# Plan: find the charge of a hopping ion from its tilted energy profile

**Goal.** Determine the charge that an electric field acts on as an ion hops through a crystal.

**Basis.** The model below uses a rigid cosine profile with a 1 eV barrier and a 3 Å period. The forces are unlabelled, but the shape reveals them twice.

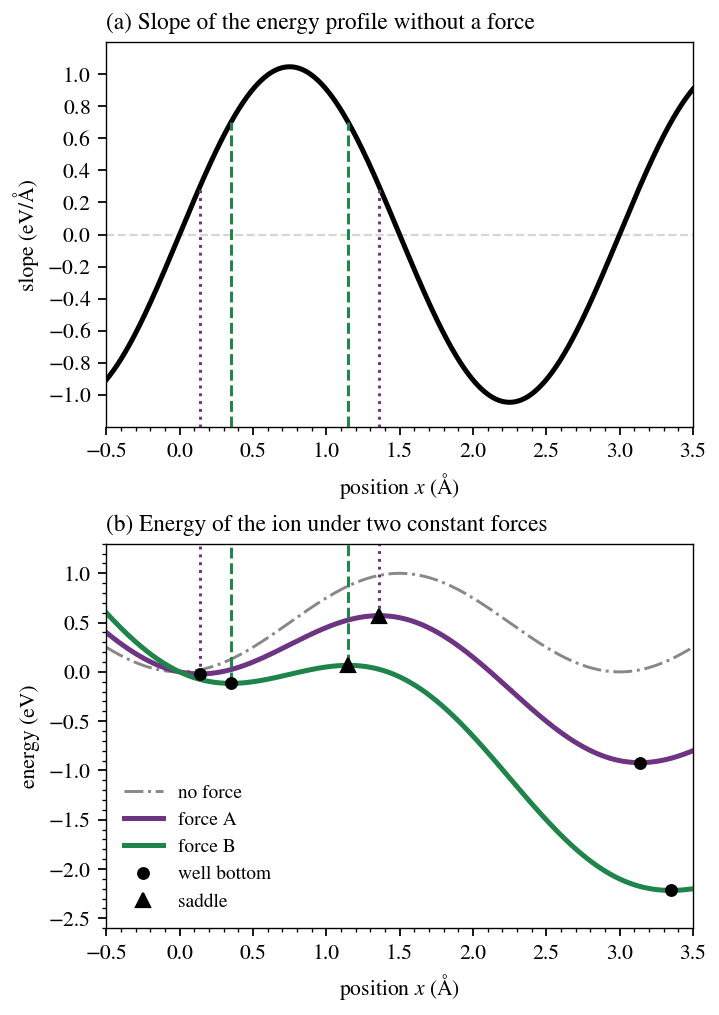

In (b), the green well bottoms differ by about 2.1 eV over one period, so force B is 2.1/3 ≈ 0.7 eV/Å. Now follow the green dashed lines into (a). At a well or saddle the applied force balances the untilted slope, so the height where they meet the black curve is the force again. The purple pair gives force A.

**Next calculation.** Compute an atomistic hop path without a field, then with a known field giving a force near A. Force B leaves too shallow a well for a comfortable fit.

1. Divide the drop per period by period and field: this gives the mean charge over the hop.
2. Divide the zero-field slope at the shifted well and saddle by the field: this gives the charge at each point.
3. Repeat at half the field.

**Decision.** If all values agree, use one constant charge. A mismatch that persists as the field weakens indicates charge varying along the path; one that fades indicates a profile reshaped by the field.